\section*{Choosing Ag--Pd configurations for a cluster expansion: extrapolation grade, D-optimality and leverage}

\subsection*{Problem}

Ag and Pd atoms occupy a rigid fcc lattice with cubic lattice constant $a$. The sites are $(a/2)(n_1,n_2,n_3)$, with three integers of even sum. Each site carries a spin, $\sigma=+1$ for Ag and $\sigma=-1$ for Pd. A configuration is described by a dimensionless row $b$, and its energy per atom is
\begin{equation}
E=bJ,\qquad b=(1,\phi_1,\phi_2,\phi_3),\qquad J=(J_0,J_1,J_2,J_3)^{T}.
\label{eq:ce}
\end{equation}
Here $\phi_1$ is the mean spin, and $\phi_2$ and $\phi_3$ are the means of the spin product over first- and second-neighbour pairs. All energies are per atom.

Premises of the model:
\begin{itemize}
\item The four-term expansion \eqref{eq:ce} is assumed to hold for every configuration, with fixed but unknown interactions $J$.
\item A reading of the energy is $y=bJ+\varepsilon$. The errors $\varepsilon$ have zero mean, are uncorrelated, and share an assumed standard deviation $s=2$~meV.
\item The readings are made up for the exercise and refer to one fixed energy zero. The resulting energies and uncertainties belong to this model, not to the real alloy.
\end{itemize}

The pool holds eight configurations. In the ordered ones the spin is a periodic function of an integer layer index $\ell$. In the random alloy R each site is independently Ag or Pd with probability $1/2$.

\begin{center}
\begin{tabular}{llllr}
\hline
label & composition & layer index $\ell$ & one period & $y$ (meV)\\
\hline
Ag & Ag & any & $+$ & $1$\\
Pd & Pd & any & $-$ & $-1$\\
L1$_0$ & AgPd & $n_3$ & $+\,-$ & $-45$\\
Z2 & Ag$_2$Pd$_2$ & $n_3$ & $+\,+\,-\,-$ & $-28$\\
D0$_{22}$ & Ag$_3$Pd & $2n_1+n_3$ & $+\,+\,+\,-$ & $-38$\\
CH & Ag$_2$Pd$_2$ & $2n_1+n_3$ & $+\,+\,-\,-$ & $-49$\\
L1$_1$ & AgPd & $(n_1+n_2+n_3)/2$ & $+\,-$ & not yet read\\
R & AgPd & none & none & not yet read\\
\hline
\end{tabular}
\end{center}

A training set is stacked row by row into a design matrix $X$, with information matrix $M=X^{T}X$. Among a family of training sets, one with the largest $\det M$ is called D-optimal. A square, invertible design matrix is called an active matrix $A$. For it $\det M=(\det A)^2$.

\begin{enumerate}
\item[(a)] Find the rows of all eight configurations.
\item[(b)] Take Ag, Pd, L1$_0$ and Z2, in this order, as the active set. Derive the change of $\det A$ when one row is replaced by a candidate. Grade the other four configurations.
\item[(c)] Make the best single exchange. Show that the new set is D-optimal among all sets of four from the pool.
\item[(d)] Fit the six given readings by least squares. Derive the variance of a fitted energy and the change of $\det M$ when a row is added. Which of L1$_1$ and R should be read next?
\item[(e)] A reading of L1$_1$ gives $-54$~meV. Find its leverage and update the fitted energies of L1$_1$ and R.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Correlation rows}

Each value of $\ell$ within a period holds the same fraction of the sites. So $\phi_1$ is the mean of the spin sequence, and pairs whose layer indices differ by $k$ have the mean product
\begin{equation}
C_k=\langle\sigma_\ell\,\sigma_{\ell+k}\rangle_\ell=C_{-k},\qquad C_0=1 .
\end{equation}
Up to an overall sign, and in units of $a/2$, the six first-neighbour vectors are $(1,\pm1,0)$, $(1,0,\pm1)$, $(0,1,\pm1)$. The three second-neighbour vectors are $(2,0,0)$, $(0,2,0)$, $(0,0,2)$. Find $k$ for each vector and average:
\begin{align}
\ell&=n_3: & \phi_2&=\tfrac13(1+2C_1), & \phi_3&=\tfrac13(2+C_2),\\
\ell&=2n_1+n_3: & \phi_2&=\tfrac16(3C_1+2C_2+C_3), & \phi_3&=\tfrac13(1+C_2+C_4),\\
\ell&=\tfrac12(n_1+n_2+n_3): & \phi_2&=\tfrac12(1+C_1), & \phi_3&=C_1 .
\end{align}
The sequence $(+-)$ has $C_k=(-1)^k$. The sequence $(++--)$ has $(C_1,C_2,C_3,C_4)=(0,-1,0,1)$, and $(+++-)$ has $(0,0,0,1)$. In R the spins are independent with zero mean, so all three correlations vanish.

The six configurations with readings, in the order of the table, give $X$. Call the rows of L1$_1$ and R $u$ and $r$:
\begin{equation}
X=\begin{pmatrix}
1&1&1&1\\
1&-1&1&1\\
1&0&-1/3&1\\
1&0&1/3&1/3\\
1&1/2&0&2/3\\
1&0&-1/3&1/3
\end{pmatrix},\qquad
\begin{aligned}
u&=(1,0,0,-1),\\
r&=(1,0,0,0).
\end{aligned}
\label{eq:rows}
\end{equation}

\subsubsection*{(b) Row replacement and extrapolation grade}

The active matrix consists of the first four rows of $X$, written $A_1,\dots,A_4$. Subtracting $A_1$ from the other three leaves a triangular $3\times3$ minor:
\begin{equation}
\det A=(-2)\left(-\tfrac43\right)\left(-\tfrac23\right)=-1.78\neq0 .
\end{equation}
Any candidate row therefore has a unique expansion in the active rows,
\begin{equation}
b=\sum_{i=1}^{4}c_iA_i=cA,\qquad c=bA^{-1}.
\label{eq:c}
\end{equation}
Replace row $i$ by $b$. The new matrix is $A'=TA$, where $T$ is the unit matrix with its row $i$ replaced by $c$. Column $i$ of $T$ has $c_i$ on the diagonal and zeros elsewhere, and the cofactor of that entry is 1. Hence $\det T=c_i$ and
\begin{equation}
|\det A'|=|c_i|\,|\det A| .
\label{eq:swap}
\end{equation}
Define the extrapolation grade
\begin{equation}
\gamma(b)=\max_i|c_i| .
\end{equation}
By \eqref{eq:swap} it is the largest factor by which one exchange with $b$ can multiply $|\det A|$. The rows with $\gamma\le1$ lie in the parallelepiped $|c_i|\le1$ spanned by the active rows. A grade $\gamma>1$ signals extrapolation: the candidate lies outside this body, and an exchange increases $\det M$.

The first entry of every row is 1, so $\sum_ic_i=1$. A row in the convex hull of the active rows has all $c_i\ge0$, and hence $\gamma\le1$. Thus $\gamma>1$ also places the candidate outside the convex hull.

Written out, $cA=b$ reads
\begin{equation}
\begin{aligned}
c_1+c_2+c_3+c_4&=1, & c_1-c_2&=\phi_1,\\
c_1+c_2-\tfrac13c_3+\tfrac13c_4&=\phi_2, & c_1+c_2+c_3+\tfrac13c_4&=\phi_3 .
\end{aligned}
\end{equation}
The first equation minus the last gives $c_4$. The last minus the third gives $c_3$. The first two then give $c_1$ and $c_2$:
\begin{equation}
c_{1,2}=-\tfrac14+\tfrac38(\phi_2+\phi_3)\pm\tfrac12\phi_1,\qquad
c_3=\tfrac34(\phi_3-\phi_2),\qquad
c_4=\tfrac32(1-\phi_3).
\end{equation}
Insert the rows \eqref{eq:rows}, and list $\|c\|^2=\sum_ic_i^2$ as well:

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
candidate & $c_1$ & $c_2$ & $c_3$ & $c_4$ & $\gamma$ & $\|c\|^2$\\
\hline
D0$_{22}$ & $1/4$ & $-1/4$ & $1/2$ & $1/2$ & 0.50 & 0.625\\
CH & $-1/4$ & $-1/4$ & $1/2$ & $1$ & 1.00 & 1.375\\
L1$_1$ & $-5/8$ & $-5/8$ & $-3/4$ & $3$ & 3.00 & 10.344\\
R & $-1/4$ & $-1/4$ & $0$ & $3/2$ & 1.50 & 2.375\\
\hline
\end{tabular}
\end{center}

L1$_1$ and R are extrapolations, although both have the composition of two active configurations. CH lies on the boundary: exchanging it for Z2 leaves $|\det A|$ unchanged. D0$_{22}$ has $\gamma<1$ but $c_2<0$, so a grade below 1 does not imply that a row lies in the convex hull.

\subsubsection*{(c) Exchange and D-optimality}

The coefficient of largest magnitude is $c_4$ of L1$_1$. So L1$_1$ replaces Z2, and
\begin{equation}
|\det A'|=3\times1.778=5.33.
\end{equation}
To regrade the pool, solve \eqref{eq:c} for the outgoing row:
\begin{equation}
A_i=\frac{1}{c_i}\Bigl(b-\sum_{j\ne i}c_jA_j\Bigr).
\end{equation}
Substituting this into a row with old coefficients $d$ gives its new coefficients,
\begin{equation}
d_i'=\frac{d_i}{c_i},\qquad d_j'=d_j-\frac{d_i\,c_j}{c_i}\quad(j\ne i).
\end{equation}
Here $i=4$, $c$ belongs to L1$_1$, and Z2 has $d=(0,0,0,1)$:

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
candidate & $d_1'$ & $d_2'$ & $d_3'$ & $d_4'$ & $\gamma$ & $\|d'\|^2$\\
\hline
Z2 & $0.208$ & $0.208$ & $0.250$ & $0.333$ & 0.333 & 0.260\\
D0$_{22}$ & $0.354$ & $-0.146$ & $0.625$ & $0.167$ & 0.625 & 0.565\\
CH & $-0.042$ & $-0.042$ & $0.750$ & $0.333$ & 0.750 & 0.677\\
R & $0.062$ & $0.062$ & $0.375$ & $0.500$ & 0.500 & 0.398\\
\hline
\end{tabular}
\end{center}

All grades are below 1, so no further single exchange increases the determinant.

For several exchanges at once, write any four rows of the pool as $GA'$, where the rows of $G$ are their coefficient rows $d'$. Hadamard's inequality bounds a determinant by the product of its row lengths:
\begin{equation}
|\det(GA')|\le|\det A'|\prod_{\text{rows of }G}\|d'\| .
\end{equation}
The four active rows have $\|d'\|=1$, and the other four have $\|d'\|<1$. Every other choice therefore has a smaller absolute determinant. The set $\{$Ag, Pd, L1$_0$, L1$_1\}$ is the unique D-optimal set of four in this pool.

\subsubsection*{(d) Overdetermined fit}

Collect the six readings in a column $y=XJ+\varepsilon$. Since $X$ contains $A$, it has rank 4 and $M$ is positive definite. Minimising $\|y-XJ\|^2$ gives the normal equations $M\hat J=X^{T}y$, so
\begin{equation}
\hat J=M^{-1}X^{T}y=J+M^{-1}X^{T}\varepsilon .
\end{equation}
The estimate is unbiased. Because $\langle\varepsilon\varepsilon^{T}\rangle$ is $s^2$ times the unit matrix,
\begin{equation}
\operatorname{Cov}\hat J=s^2M^{-1}X^{T}XM^{-1}=s^2M^{-1}.
\end{equation}
The error ellipsoid $\delta J^{T}M\,\delta J\le s^2$ has a volume proportional to $s^4(\det M)^{-1/2}$. A D-optimal set minimises this volume.

For any row $b$ define $h(b)=bM^{-1}b^{T}$. Then
\begin{equation}
\operatorname{Var}(b\hat J)=s^2h(b),\qquad
\operatorname{Var}(y_b-b\hat J)=s^2\,[1+h(b)] .
\label{eq:var}
\end{equation}
So $h$ is the variance of the fitted energy in units of the noise variance. The second formula refers to a new reading $y_b$, whose own uncorrelated error adds $s^2$.

Appending $b$ to $X$ changes the information matrix to $M_+=M+b^{T}b$. Evaluate one bordered determinant by the Schur complement of each diagonal block in turn:
\begin{equation}
\det\begin{pmatrix}M&-b^{T}\\ b&1\end{pmatrix}
=\det(M+b^{T}b)=\det M\,\bigl[1+h(b)\bigr].
\label{eq:lemma}
\end{equation}
The D-optimal addition is thus the candidate whose fitted energy has the largest variance. Neither $h$ nor $\gamma$ contains a reading, so the choice can be made before the energy is known.

For a square design $M^{-1}=A^{-1}(A^{-1})^{T}$, which links the two measures:
\begin{equation}
h(b)=cc^{T}=\|c\|^2,\qquad \gamma^2\le h\le4\gamma^2 .
\label{eq:link}
\end{equation}
The bounds hold because the sum of four squares is at least its largest term and at most four times that term. With $\gamma>1$ the fitted energy of a square design has a larger variance than a direct reading.

Now the numbers. With matrix indices running from 0 to 3,
\begin{equation}
M=\begin{pmatrix}
6&1/2&5/3&13/3\\
1/2&9/4&0&1/3\\
5/3&0&7/3&5/3\\
13/3&1/3&5/3&11/3
\end{pmatrix},\qquad \det M=10.42,
\end{equation}
\begin{equation}
M^{-1}=\begin{pmatrix}
1.2227&-0.0427&0.2310&-1.5462\\
-0.0427&0.4550&0.0355&-0.0071\\
0.2310&0.0355&0.6825&-0.5865\\
-1.5462&-0.0071&-0.5865&2.3673
\end{pmatrix}.
\end{equation}
The readings give
\begin{align}
X^{T}y&=(-160.0,\ -17.0,\ 22.0,\ -96.0)^{T}\ \text{meV},\\
\hat J&=(-41.40,\ 0.55,\ 33.75,\ 7.35)^{T}\ \text{meV}.
\end{align}
For the two candidates,
\begin{align}
h(u)&=(M^{-1})_{00}-2(M^{-1})_{03}+(M^{-1})_{33}=6.682,\\
h(r)&=(M^{-1})_{00}=1.223.
\end{align}
With $\pm$ denoting one standard deviation $s\sqrt h$, the fitted energies are
\begin{align}
\text{L1}_1:\quad u\hat J&=\hat J_0-\hat J_3=(-48.75\pm5.17)\ \text{meV},\\
\text{R}:\quad r\hat J&=\hat J_0=(-41.40\pm2.21)\ \text{meV}.
\end{align}
By \eqref{eq:lemma}, adding L1$_1$ multiplies $\det M$ by 7.68, and adding R multiplies it by 2.22. So L1$_1$ is read next. The volume of the error ellipsoid is then multiplied by $[1+h(u)]^{-1/2}=0.361$.

\subsubsection*{(e) Leverage and update}

The inverse of $M_+$ is given by the Sherman--Morrison formula, which is verified by multiplying with $M+b^{T}b$:
\begin{equation}
M_+^{-1}=M^{-1}-\frac{M^{-1}b^{T}bM^{-1}}{1+h(b)},\qquad
M_+^{-1}b^{T}=\frac{M^{-1}b^{T}}{1+h(b)} .
\label{eq:sm}
\end{equation}
Let $\Delta=y_b-b\hat J$ be the prediction error of the old fit. The new normal equations are
\begin{equation}
M_+\hat J_+=M\hat J+b^{T}y_b=M_+\hat J+b^{T}\Delta .
\end{equation}
With \eqref{eq:sm}, the fitted energy and the variance factor of any row $v$ become
\begin{equation}
v\hat J_+=v\hat J+\frac{vM^{-1}b^{T}}{1+h(b)}\,\Delta,\qquad
h_+(v)=h(v)-\frac{(vM^{-1}b^{T})^2}{1+h(b)} .
\label{eq:update}
\end{equation}
Adding a row therefore increases no variance.

The leverage $\lambda$ of a training row is the derivative of its fitted energy with respect to its own reading. Put $v=b$ in \eqref{eq:update}:
\begin{equation}
\lambda=\frac{\partial(b\hat J_+)}{\partial y_b}=\frac{h(b)}{1+h(b)}=h_+(b).
\end{equation}
A row outside the training set can have $h>1$. Once it is included, its leverage is below 1. The leverages of all training rows sum to $\operatorname{tr}(M_+^{-1}M_+)=4$, the number of interactions.

For $b=u$,
\begin{equation}
\lambda=0.870,\qquad
\Delta=-54\ \text{meV}-(-48.75\ \text{meV})=-5.25\ \text{meV}.
\end{equation}
By \eqref{eq:var} the standard deviation of $\Delta$ is $s\sqrt{1+h(u)}=5.54$~meV, so the reading lies within one standard deviation of the prediction. The new fitted energy of L1$_1$ is
\begin{equation}
u\hat J_+=u\hat J+\lambda\Delta=(-53.32\pm1.87)\ \text{meV},
\end{equation}
with standard deviation $s\sqrt\lambda$.

For R the coupling is $rM^{-1}u^{T}=(M^{-1})_{00}-(M^{-1})_{03}=2.769$. Equation \eqref{eq:update} gives $h_+(r)=0.225$ and
\begin{equation}
r\hat J_+=(-43.29\pm0.95)\ \text{meV}.
\end{equation}

The four training sets compare as follows, with \eqref{eq:link} used for the square ones.

\begin{center}
\begin{tabular}{lrrr}
\hline
training set & rows & $\det M$ & $s\sqrt{h(r)}$ (meV)\\
\hline
Ag, Pd, L1$_0$, Z2 & 4 & 3.16 & 3.08\\
Ag, Pd, L1$_0$, L1$_1$ & 4 & 28.4 & 1.26\\
the six of part (d) & 6 & 10.4 & 2.21\\
the six and L1$_1$ & 7 & 80.0 & 0.95\\
\hline
\end{tabular}
\end{center}

In this model the four D-optimal configurations give a larger $\det M$, and a smaller standard deviation for the random alloy, than the six configurations that lack L1$_1$.

Where is a fitted energy less certain than a direct reading? The figure shows $s\sqrt{h(b)}$ for the four training sets, with $s=2$~meV, along the rows $b=(1,0,0,\phi_3)$, which include L1$_1$ at $\phi_3=-1$ and R at $\phi_3=0$. Without L1$_1$ the standard deviation rises above $s$ as $\phi_3$ falls, reaching 6.43~meV for the first active set and 5.17~meV for the six readings at $\phi_3=-1$, whereas both sets that contain L1$_1$ stay at or below $s$ along the whole line.

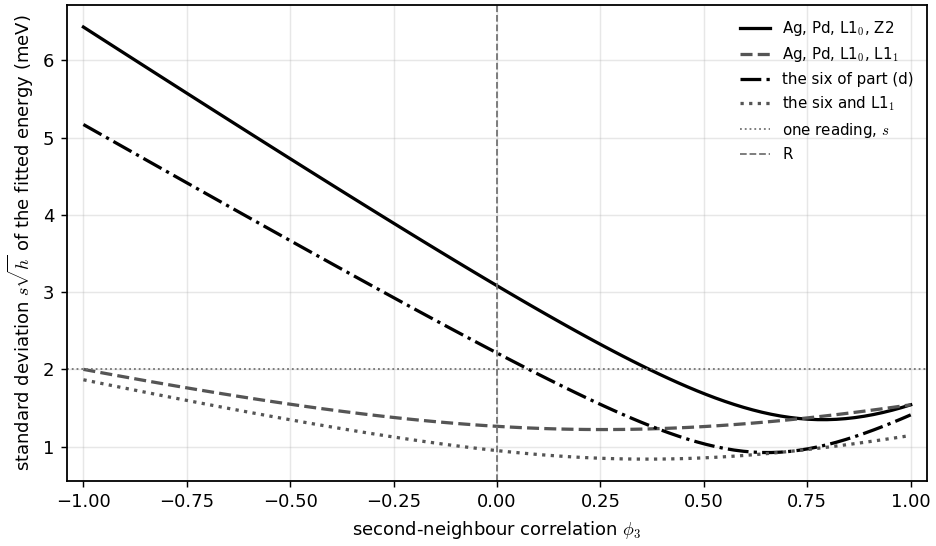

